\section*{True yield and escapes at wafer probe with intermittent contacts}

\subsection*{Problem}

A lot of $N=5000$ dice with aluminium pads is probed once, and $K=3900$ dice pass. The tester forces a current $I=20\ \mathrm{mA}$ through each of $n=12$ critical pads. A touchdown is electrically sound if the voltage drop at every one of these contacts is at most $V_t=50\ \mathrm{mV}$. If any drop is larger, the die is rejected.

\paragraph{Contact model.} At each touchdown a contact is intermittent with assumed probability $w=0.01$. Its resistance $R$ is then exponentially distributed with assumed mean $R_1=5\ \Omega$. Otherwise its resistance is taken as zero. Contact states are independent between pads, between touchdowns and of the state of the die.

\paragraph{Defect model.} A die is good with probability $Y$, the true yield, independently of the other dice. A bad die has a defect that the test pattern cannot detect with assumed probability $u=0.05$. This is a fixed property of the die. A bad die with a detectable defect fails at every touchdown. A good die, or a bad die with an undetectable defect, passes if and only if the touchdown is sound.

\paragraph{Conventions.}
\begin{itemize}
\item $p$: overkill probability, that a good die is rejected.
\item $q$: miss probability, that a bad die is accepted.
\item $Y_m$: probability that a die passes, estimated by $K/N$.
\item $E$: escape fraction, the probability that an accepted die is bad. The denominator is accepted dice, not all dice.
\end{itemize}

\paragraph{Find}
\begin{enumerate}
\item[(a)] $p$ and $q$ from the contact and defect models;
\item[(b)] the true yield and the escape fraction;
\item[(c)] their standard errors from the finite lot, and the error in $p$ that shifts $Y$ by one standard error;
\item[(d)] the effect of probing every rejected die once more and accepting it if it then passes;
\item[(e)] the same effect if, instead, every bad die passes each touchdown independently with the same probability $q$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) From contact resistance to $p$ and $q$.}
The voltage tolerance sets a resistance limit:
\begin{equation}
R_t=\frac{V_t}{I}=\frac{50\ \mathrm{mV}}{20\ \mathrm{mA}}=2.50\ \Omega .
\end{equation}
One contact exceeds it with probability
\begin{equation}
s=w\int_{R_t}^{\infty}\frac{e^{-R/R_1}}{R_1}\,dR=w\,e^{-R_t/R_1}.
\end{equation}
The exponent is a ratio of two resistances, so $s$ is a pure number: $s=0.607\,\%$.

A touchdown is sound if all $n$ contacts stay within the limit. Independence gives the probability $(1-s)^n$. A good die is rejected otherwise:
\begin{equation}
p=1-(1-s)^n=7.04\,\% .
\end{equation}
A bad die is accepted if its defect is undetectable and the touchdown is sound:
\begin{equation}
q=u(1-p)=4.65\,\% .
\label{eq:q}
\end{equation}

\paragraph{(b) Inversion for the true yield.}
Accepted dice are of two kinds, good dice not overkilled and bad dice missed:
\begin{equation}
Y_m=(1-p)Y+q(1-Y)=q+(1-p-q)Y .
\label{eq:forward}
\end{equation}
For $p+q<1$ the slope in $Y$ is positive, and the equation has one solution:
\begin{equation}
Y=\frac{Y_m-q}{1-p-q}.
\label{eq:yield}
\end{equation}
The requirement $0\le Y\le1$ becomes $q\le Y_m\le1-p$. The data satisfy it.

The probability that a die is both bad and accepted is $q(1-Y)$. Division by the probability of acceptance gives
\begin{equation}
E=\frac{q(1-Y)}{Y_m}.
\label{eq:escape}
\end{equation}

With $Y_m=K/N=78\,\%$,
\begin{equation}
Y=83.1\,\%,\qquad E=1.01\,\% .
\end{equation}

Check by counting dice. The expected numbers are
\begin{itemize}
\item good dice: $NY=4153.0$ dice;
\item good dice rejected: $NpY=292.4$ dice;
\item bad dice accepted: $Nq(1-Y)=39.4$ dice.
\end{itemize}
The first number, less the second, plus the third, returns $K=3900$ dice. Overkill removes more dice than misses add, so the measured yield lies below the true yield.

Insert (\ref{eq:q}) in (\ref{eq:forward}) and (\ref{eq:escape}). The factor $1-p$ cancels from $E$:
\begin{equation}
Y_m=(1-p)\,[\,Y+u(1-Y)\,],\qquad
E=\frac{u(1-Y)}{Y+u(1-Y)} .
\label{eq:factor}
\end{equation}
At fixed $Y$ and $u$, contact failures lower the measured yield but leave the escape fraction unchanged. They reject good dice and undetectably bad dice in equal proportion.

\paragraph{(c) Standard errors.}
Take $p$ and $q$ as known. The dice pass independently with probability $Y_m$, so $K$ is binomial and
\begin{equation}
\sigma_m=\sqrt{\frac{Y_m(1-Y_m)}{N}} .
\end{equation}
Equation (\ref{eq:yield}) is linear in $Y_m$ with slope $1/(1-p-q)$. Hence
\begin{equation}
\sigma_Y=\frac{\sigma_m}{1-p-q}=0.663\,\%\ \mbox{(absolute)} .
\end{equation}
For $E$, first eliminate $Y$:
\begin{equation}
E=\frac{q}{1-p-q}\left(\frac{1-p}{Y_m}-1\right),\qquad
\frac{\partial E}{\partial Y_m}=-\frac{q(1-p)}{(1-p-q)Y_m^2}.
\end{equation}
To first order in the sampling error,
\begin{equation}
\sigma_E=\frac{q(1-p)}{(1-p-q)Y_m^2}\,\sigma_m=0.0471\,\%\ \mbox{(absolute)} .
\end{equation}
The derivative is negative: a lot that passes too many dice by chance gives too high a $Y$ and too low an $E$.

Now let $p$ itself be in error, with $u$ and $Y_m$ fixed. By (\ref{eq:q}), $q$ moves with $p$. From (\ref{eq:factor}),
\begin{equation}
Y=\frac{1}{1-u}\left(\frac{Y_m}{1-p}-u\right),\qquad
\frac{\partial Y}{\partial p}=\frac{Y_m}{(1-u)(1-p)^2}.
\end{equation}
To first order, the error in $p$ that shifts $Y$ by $\sigma_Y$ is
\begin{equation}
\delta p=\sigma_Y\,\frac{(1-u)(1-p)^2}{Y_m}=0.698\,\%\ \mbox{(absolute)} .
\end{equation}
A larger lot reduces $\sigma_Y$ as $N^{-1/2}$, but it does not reduce the shift caused by a wrong $p$.

\paragraph{(d) One retest, misses fixed in the die.}
A good die is finally rejected only if both touchdowns are unsound, with probability $p^2$. An undetectably bad die is finally accepted with probability $1-p^2$. A detectably bad die fails twice. The final pass probability is therefore
\begin{equation}
Y_m^{(d)}=(1-p^2)\,[\,Y+u(1-Y)\,]=(1+p)\,Y_m=83.5\,\% .
\end{equation}
Accepted good and accepted bad dice both grow by the factor $1+p$, so
\begin{equation}
E^{(d)}=E=1.01\,\% .
\end{equation}
The retest is expected to recover $Np(1-p)Y=271.8$ good dice and to admit $Npq(1-Y)=2.8$ further bad dice.

\paragraph{(e) One retest, misses renewed at each touchdown.}
The single-pass equations (\ref{eq:forward})--(\ref{eq:escape}) contain $q$ but not its cause, so $Y$ and $E$ after the first pass are those of (b). After the retest, a bad die has been accepted with probability
\begin{equation}
1-(1-q)^2=q(2-q),
\end{equation}
and a good die with probability $1-p^2$. Compare the odds of bad to good among accepted dice:
\begin{equation}
\frac{E^{(e)}}{1-E^{(e)}}
=\frac{q(2-q)(1-Y)}{(1-p^2)Y}
=\frac{2-q}{1+p}\;\frac{E}{1-E}.
\end{equation}
The factor $(2-q)/(1+p)$ exceeds 1 exactly when $p+q<1$. Here it equals $1.83$, and
\begin{equation}
E^{(e)}=\frac{q(2-q)(1-Y)}{(1-p^2)Y+q(2-q)(1-Y)}=1.83\,\% .
\end{equation}

How does the cost of a retest in escapes depend on the true yield? The escape fraction is plotted against $Y$ for both premises, with $p=7.04\,\%$ and $q=4.65\,\%$ held fixed. Under (d) the retest stays on the single-pass curve, while under (e) it lies higher wherever there are bad dice, and the gap in escape fraction widens as the yield falls.

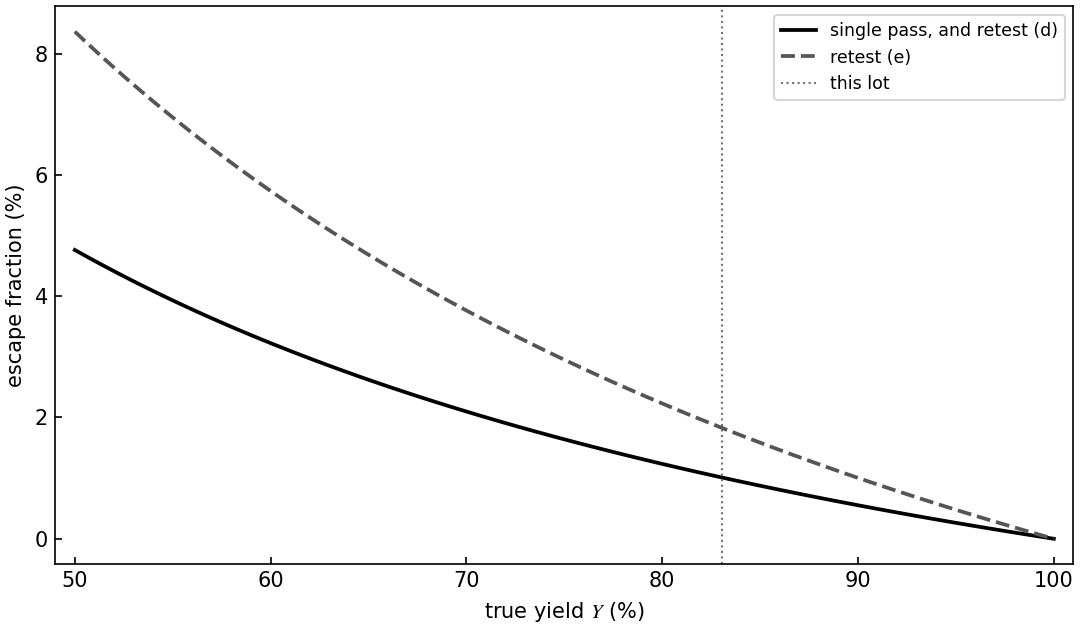

Expected results for the lot of $5000$ dice:

\begin{center}
\begin{tabular}{lccc}
\hline
Procedure & accepted (dice) & bad accepted (dice) & escape fraction (\%)\\
\hline
single pass & $3900$ & $39.4$ & $1.01$\\
retest, (d) & $4174.6$ & $42.1$ & $1.01$\\
retest, (e) & $4209.3$ & $76.9$ & $1.83$\\
\hline
\end{tabular}
\end{center}

The retest count carries information on which premise holds. Under (d), the expected number of dice that fail first and pass second is $pNY_m=pK$. Under (e) it is
\begin{equation}
N[\,p(1-p)Y+q(1-q)(1-Y)\,]=pK+Nq(1-Y)(1-p-q).
\end{equation}
The two expectations are $274.6$ dice and $309.3$ dice, a difference of $34.8$ dice.

For the scatter, hold $p$, $q$ and $Y$ at the values found. Under (d), each of the $F=N-K=1100$ rejected dice passes the retest independently with probability $r=pK/F$. The standard deviation of the count is
\begin{equation}
\sqrt{F\,r(1-r)}=14.4\ \mathrm{dice}.
\end{equation}
The premises thus differ by $2.4$ standard deviations in the expected retest count, although they give identical single-pass yields.